Question

How strongly does a metal/nitride pair dope GaN, and where does the 2 in exp(−ΔG/2RT) come from?

I am trying to put a number on the following picture of a contact to GaN. A metal M takes nitrogen out of the semiconductor and forms the nitride MN, and the nitrogen vacancies left behind act as donors. If ΔG is the free energy of formation of MN, the vacancies should become cheaper by |ΔG| per mole, so I expected the electron density to rise by exp(−ΔG/RT) over its value in 1 bar of N₂. Yet I have seen the factor written with 2RT in the denominator. How is it derived, what has to be assumed, and can the metal, its nitride and GaN be in equilibrium together at all? A worked case for vanadium and VN at 1000 K would help.

Answer

With ΔG the Gibbs energy of formation of MN, a negative quantity, the factor is exp(−ΔG/2RT). Your factor exp(−ΔG/RT) belongs to the product of the vacancy density and the electron density. Neutrality makes the two densities equal, so each of them gets the square root. The derivation uses equilibrium with respect to the exchange of nitrogen. Whether that state is also stable against the loss of gallium is a separate condition, derived in section 8.

1. Conventions and premises

Here k is Boltzmann's constant, N_A Avogadro's constant, R = N_A k, and q the elementary charge. Chemical potentials μ are per particle, and quantities written ΔG are per mole. The ionised nitrogen vacancy is written v⁺, which leaves V for vanadium. Its density is n_v, and the density of conduction electrons is n. The standard pressure is p° = 1 bar, and a superscript ° marks a value in N₂ at that pressure and at the temperature T under discussion.

For the reaction M + ½ N₂ → MN, the standard Gibbs energy per mole of MN is

ΔG = N_A (μ_MN − μ_M − ½ μ°_N₂).   (1)

We take ΔG < 0, which means that the nitride is stable against decomposition into the metal and N₂ at 1 bar. The premises are these.

P1. All phases have the same temperature T. Nitrogen gas is ideal, and the Gibbs energies of the condensed phases are taken as independent of pressure.

P2. The GaN crystal exchanges nitrogen atoms with its surroundings until equilibrium is reached. No gallium leaves it, and its gallium sublattice is complete, so the number N_s of nitrogen sites per unit volume is fixed.

P3. The vacancies are singly ionised, dilute (n_v ≪ N_s), randomly placed and without mutual interaction.

P4. The electrons occupy a parabolic conduction band with edge E_c and effective mass m, which the vacancies do not alter. They are nondegenerate.

P5. The region considered is neutral, and the vacancies alone balance the electrons: n = n_v.

P6. M and MN are pure stoichiometric solids, and both are present. They form no further compound or solution with each other or with gallium.

2. Chemical potential of the vacancies

Let g_v be the change in the Gibbs energy of the crystal when one nitrogen atom and one electron are taken away to leave a v⁺ on a specified site. It includes the vibrational and spin entropy of the defect, but not the entropy of choosing the site. By P3 it does not depend on n_v.

A volume Ω contains N_sΩ sites and n_vΩ vacancies, which can be arranged in

W = (N_sΩ)! / [(n_vΩ)! (N_sΩ − n_vΩ)!]

ways. Put f = n_v/N_s. For a macroscopic volume, Stirling's formula ln X! ≈ X ln X − X gives

ln W = −N_sΩ [f ln f + (1 − f) ln(1 − f)].

The entropy of arrangement is k ln W, so the vacancies contribute the following Gibbs energy per unit volume:

n_v g_v + N_s kT [f ln f + (1 − f) ln(1 − f)].

Their chemical potential is the derivative of this with respect to n_v at fixed N_s. Since df/dn_v = 1/N_s, and the bracket has the derivative ln f − ln(1 − f),

μ_v = g_v + kT ln[f/(1 − f)].   (2)

In the dilute limit of P3 this becomes

μ_v = g_v + kT ln(n_v/N_s).   (3)

3. Chemical potential of the electrons

The chemical potential of the electrons is the Fermi level E_F. A parabolic band has, with both spin directions counted, the density of states (1/2π²)(2m/ħ²)^(3/2) (E − E_c)^(1/2) per unit volume. Multiply it by the Fermi–Dirac occupation and integrate over the band. With u = (E − E_c)/kT and η = (E_F − E_c)/kT, the result is

n = N_c Φ(η),   (4)

where

N_c = 2 [mkT/(2πħ²)]^(3/2),

Φ(η) = (2/√π) ∫₀^∞ √u du / [1 + exp(u − η)].

Write x = exp η. For x < 1 the occupation is the geometric series x exp(−u) − x² exp(−2u) + …, and the integral of √u exp(−ju) from 0 to ∞ is (√π/2) j^(−3/2). Integrating term by term gives

Φ = x − x²/2^(3/2) + …   (5)

Nondegeneracy, P4, means x ≪ 1, so that the first term is kept. Then n = N_c x, or

E_F = E_c + kT ln(n/N_c).   (6)

4. Equilibrium with a nitrogen reservoir

Let the crystal be in contact with any reservoir in which a nitrogen atom has the chemical potential μ_N. Moving one atom from the crystal to the reservoir is the reaction

N (on its lattice site) → v⁺ + e⁻ + N (in the reservoir).

It creates one vacancy and one conduction electron and leaves the crystal neutral. The removal of the atom from its site is already counted in g_v, so the total Gibbs energy changes by μ_v + E_F + μ_N. In equilibrium this change vanishes:

μ_v + E_F + μ_N = 0.   (7)

By (3) and (6), both μ_v and E_F increase as more atoms are removed. The stationary point (7) is therefore a minimum of the Gibbs energy.

Describe the reservoir by its nitrogen activity a, defined through

μ_N = ½ μ°_N₂ + kT ln a.   (8)

If the reservoir is the gas, equilibrium of N₂ ⇌ 2N requires μ_N = ½ μ_N₂. An ideal gas at pressure p has μ_N₂ = μ°_N₂ + kT ln(p/p°), and comparison with (8) gives

a = (p/p°)^(1/2).   (9)

For a solid reservoir, (9) defines the N₂ pressure that would be in equilibrium with it.

Now insert (3), (6) and (8) into (7), and collect the terms that depend on neither the densities nor the activity into

g_p = g_v + E_c + ½ μ°_N₂.

This is the standard Gibbs energy for making a vacancy and an electron at the band edge, with the atom delivered to N₂ at 1 bar. Equation (7) then reads

g_p + kT ln[n_v n a/(N_s N_c)] = 0.

Solving for the product of the densities gives the law of mass action,

n_v n = K/a,   with K = N_s N_c exp(−g_p/kT).   (10)

The constant K is a property of GaN at the temperature T and does not depend on what the reservoir is made of. With the neutrality condition n_v = n of P5, the left side of (10) is n², so

n = (K/a)^(1/2) = n° a^(−1/2) = n° (p/p°)^(−1/4).   (11)

Here n° = √K is the electron density of the crystal equilibrated with N₂ at 1 bar, where a = 1.

5. The activity fixed by M and MN

Take one nitrogen atom from a reservoir of activity a and use it to convert one M into one MN. The Gibbs energy changes by μ_MN − μ_M − μ_N. By (1) and (8) this is

ΔG/N_A − kT ln a.

Because M and MN are pure solids, the change does not depend on how much of each is present. If it is negative, nitridation continues until the metal is used up. If it is positive, the nitride decomposes until none is left. For both to be present in equilibrium, as P6 requires, it has to vanish. With R = N_A k this gives

a = exp(ΔG/RT),   p/p° = exp(2ΔG/RT).   (12)

This is the sense in which the pair is a buffer: taking up or giving off nitrogen changes the proportions of M and MN and leaves a unchanged. Since ΔG < 0, the buffer has a < 1.

6. The result

When GaN and the buffer are in equilibrium with respect to nitrogen, they have the same μ_N and hence the same a. Inserting (12) into (11) gives

n/n° = exp(−ΔG/2RT).   (13)

The exponent is positive, so the buffer raises the electron density. The two densities are compared at the same temperature, and K cancels between them. The ratio is thus independent of the vacancy formation energy, the effective mass and the site density, although n° depends on all three.

To see where the other half of your exponent goes, combine (3) and (7) into

n_v = N_s exp[−(g_v + E_F + μ_N)/kT].

The cost of a charged vacancy is g_v + E_F + μ_N, because the atom has to be placed in the reservoir and the electron at the Fermi level. By (8) and (12), the buffer lowers μ_N by |ΔG|/N_A, as you expected. But by (6) and (13), the added electrons raise the Fermi level relative to the band edge by

η kT − η° kT = kT ln(n/n°) = |ΔG|/(2N_A).   (14)

Half of the gain is paid back, and the net cost of a vacancy falls by |ΔG|/(2N_A).

The same steps show what the 2 counts. A vacancy of charge +zq would release z electrons, so that (7) would contain zE_F and (10) would become n_v n^z = K_z/a, with another constant K_z. Neutrality would read n = z n_v, giving n = (zK_z/a)^(1/(z+1)) and the factor exp[−ΔG/((z + 1)RT)]. The 2 in (13) is z + 1 for z = 1: one vacancy and one electron are created for each atom removed.

7. The premises as conditions on the densities

Since n > n°, diluteness and nondegeneracy are hardest to meet in the buffered state. Diluteness requires n ≪ N_s there. Further conditions follow from restoring, one at a time, degeneracy, holes and foreign dopants, and the interface potential. Throughout, it remains an assumption that the vacancies and electrons interact with one another through the mean electrostatic potential alone.

Degeneracy. Without using (6), the expression for n_v in section 6 can be written n_v = K/(a N_c x). Equating it to (4) gives

x Φ = y²,   with y = (K/a)^(1/2)/N_c.

Thus y is the density (11) in units of N_c. With (5) the equation is x² [1 − x/2^(3/2) + …] = y², whose solution is x = y [1 + y/2^(5/2) + …]. Since n = N_c Φ = N_c y²/x,

n = (K/a)^(1/2) [1 − y/2^(5/2) + …].   (15)

Premise P4 therefore requires y ≪ 1, and the leading correction lowers n by the fraction y/2^(5/2).

Holes and foreign dopants. Let there be a net density N_D of fully ionised foreign donors, counted negative for acceptors, and a density n_i²/n of nondegenerate holes. Here n_i² = N_c N_h exp(−E_g/kT), E_g is the band gap, and N_h is N_c with the hole mass m_h in place of m. Equation (10) still holds, but neutrality becomes

n = K/(a n) + n_i²/n + N_D.

Multiplying by n gives a quadratic equation with the positive root

n = N_D/2 + (N_D²/4 + K/a + n_i²)^(1/2).   (16)

To first order in N_D and n_i², the dopants change (11) by the fraction N_D/(2n) and the holes by n_i²/(2n²). Both fractions are largest in magnitude where n is smallest, which is the reference state. Premise P5 therefore requires |N_D| ≪ n° and n_i ≪ n°.

Distance from the interface. Near the contact there may be an electrostatic potential φ, which we measure from the neutral interior. It adds qφ to the energy of a vacancy and −qφ to that of an electron. These cancel in g_p, so (10) holds at each point where P3 and P4 do. With ψ = qφ/kT and the interior density n_b given by (11), the local densities are n_v = n_b exp(−ψ) and n = n_b exp(ψ). For a static dielectric constant κ and depth s, Poisson's equation κε₀ d²φ/ds² = −q(n_v − n) becomes

d²ψ/ds² = (sinh ψ)/L²,   L = [κε₀kT/(2q²n_b)]^(1/2).   (17)

Where |ψ| ≪ 1, the solution that vanishes in the interior falls off as exp(−s/L). The densities in (13) are those at depths large compared with L.

8. Can M, MN and GaN coexist?

So far P2 has kept the gallium in the crystal. Now allow it to leave. Equilibrium with respect to adding or removing a formula unit of GaN requires

μ_Ga + μ_N = μ_GaN,

where in the dilute limit μ_GaN is the value for the perfect crystal. Let μ*_Ga be the chemical potential of pure condensed gallium at T. Define the gallium activity by μ_Ga = μ*_Ga + kT ln a_Ga, and the formation energy of GaN, in the manner of (1), by

ΔG_GaN = N_A (μ_GaN − μ*_Ga − ½ μ°_N₂).

Substituting these definitions and (8) into the equilibrium condition gives

a_Ga a = exp(ΔG_GaN/RT).   (18)

Lowering the nitrogen activity thus raises the gallium activity. If a_Ga exceeds 1, the Gibbs energy falls when gallium leaves the crystal to form its own phase. Stability of GaN requires a_Ga ≤ 1, that is, a ≥ exp(ΔG_GaN/RT). With the buffer activity (12), this condition and our convention on the sign of ΔG combine to

ΔG_GaN ≤ ΔG < 0.   (19)

Inserting the same lower limit on a into (11) bounds the enhancement that any reservoir can produce in stable GaN under P3 to P5:

n/n° ≤ exp(−ΔG_GaN/2RT).   (20)

There are therefore two cases. If (19) is satisfied, M, MN and GaN coexist in full equilibrium, and (13) describes that equilibrium.

If instead ΔG < ΔG_GaN, the reaction

M + GaN → MN + Ga

has the negative Gibbs energy ΔG − ΔG_GaN. Equation (13) then describes a constrained equilibrium, in which nitrogen is exchanged while gallium is kept from forming a phase of its own. When the constraint is lifted, the reaction runs until the metal or the GaN is used up. With GaN in excess, the remaining condensed phases are GaN, MN and Ga. The pair Ga/GaN is then the buffer, a_Ga = 1, and (20) holds as an equality.

9. Illustration: a model of V/VN on GaN at 1000 K

Take a model in which vanadium and VN are the two pure solids of P6 and the GaN contains no foreign dopants. The following round values are assumed parameters, so the results belong to the model and are not measured properties of these materials.

Formation of VN: ΔG = −120 kJ/mol
Formation of GaN: ΔG_GaN = −20 kJ/mol
Vacancy and electron pair: g_p = 2.5 eV
Nitrogen sites: N_s = 4 × 10²² cm⁻³
Electron mass: m = 0.2 free-electron masses
Hole mass: m_h = 1.5 free-electron masses

For the gap and the dielectric constant we use compiled values for GaN at 300 K: E_g = 3.44 eV (Wing 2021) and κ = 10.4 along the c axis (Ioffe Institute). The model assumes that they keep these values at 1000 K and that the depth s runs along that axis.

At this temperature RT = 8.31 kJ/mol and kT = 0.0862 eV. By (12), the buffer fixes the nitrogen activity at a = 5.39 × 10⁻⁷, which corresponds to an N₂ pressure of 2.91 × 10⁻¹³ bar. Equation (13) gives

n/n° = exp(7.22) = 1360.

For the densities themselves, N_c = 1.37 × 10¹⁹ cm⁻³, and (10) and (11) give

in 1 bar of N₂: n° = 3.71 × 10¹⁴ cm⁻³,
with V and VN: n = 5.05 × 10¹⁷ cm⁻³.

The Fermi level moves from 0.906 eV to 0.284 eV below the conduction band edge. This rise of 0.622 eV is half of the 1.24 eV by which the buffer lowers μ_N, in agreement with (14).

The conditions of section 7 are met. In the buffered state the fraction of vacant sites is 1.26 × 10⁻⁵ and y = 0.0369, so the correction in (15) lowers n by 0.65 %. The intrinsic density is n_i = 1.3 × 10¹¹ cm⁻³, so holes change n° by the fraction 6.4 × 10⁻⁸. The screening length (17) is 7.00 nm in the buffered state and 258 nm in the reference state.

These corrections can be taken together by writing neutrality with the full site factor of (2), the full Fermi integral of (4) and the holes:

N_c Φ(η) = N_s/[1 + a exp(η + g_p/kT)] + n_i²/(N_c exp η).

Solving this numerically for η at both activities gives a density ratio of 1350, which is 0.65 % below the value from (13).

The assumed formation energies do not satisfy (19). By (18) the buffered crystal has a_Ga = 1.67 × 10⁵, and the reaction V + GaN → VN + Ga has a Gibbs energy of −100 kJ/mol. In this model the factor 1360 therefore belongs to the constrained equilibrium of P2, with nitrogen exchanged and gallium held in the crystal. If gallium is free to separate and GaN is in excess, the vanadium is converted to VN, the nitrogen activity settles at 0.0902, and (20) gives n/n° = 3.33, or n = 1.23 × 10¹⁵ cm⁻³.

The step from the constrained result (13) to the bound (20) is shown in the figure, where n/n° is plotted against ΔG at 1000 K with ΔG_GaN = −20 kJ/mol held fixed. With gallium held in the crystal, the enhancement has half the logarithmic slope of exp(−ΔG/RT), the factor for the product n_v n, and reaches 1360 at the value assumed for VN. With gallium free to separate and GaN in excess, it follows (13) only as far as ΔG = ΔG_GaN and stays at 3.33 for any more stable nitride.

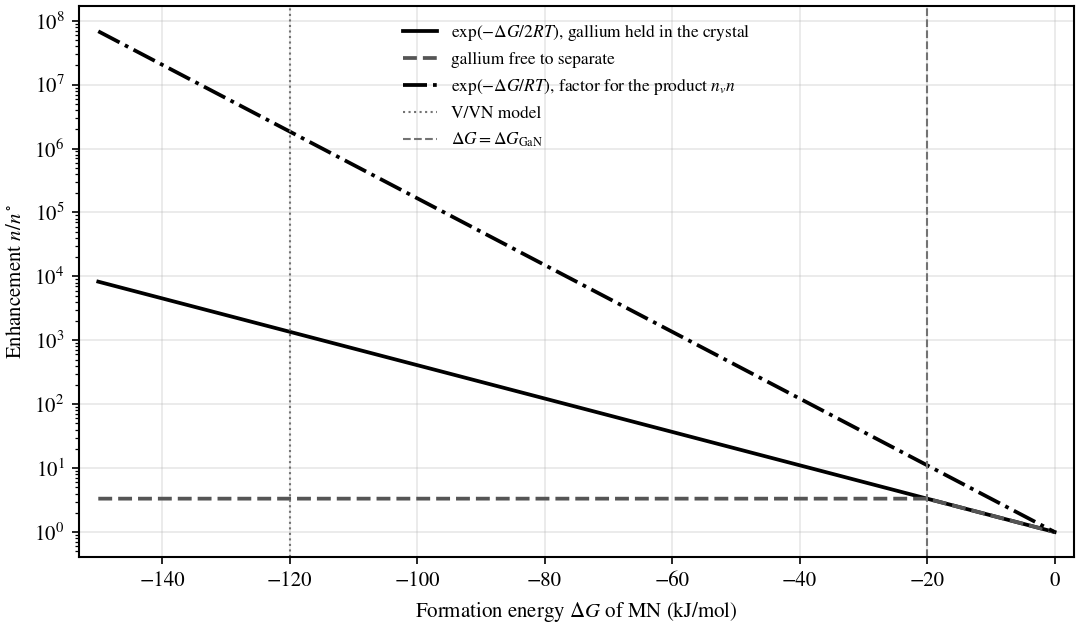

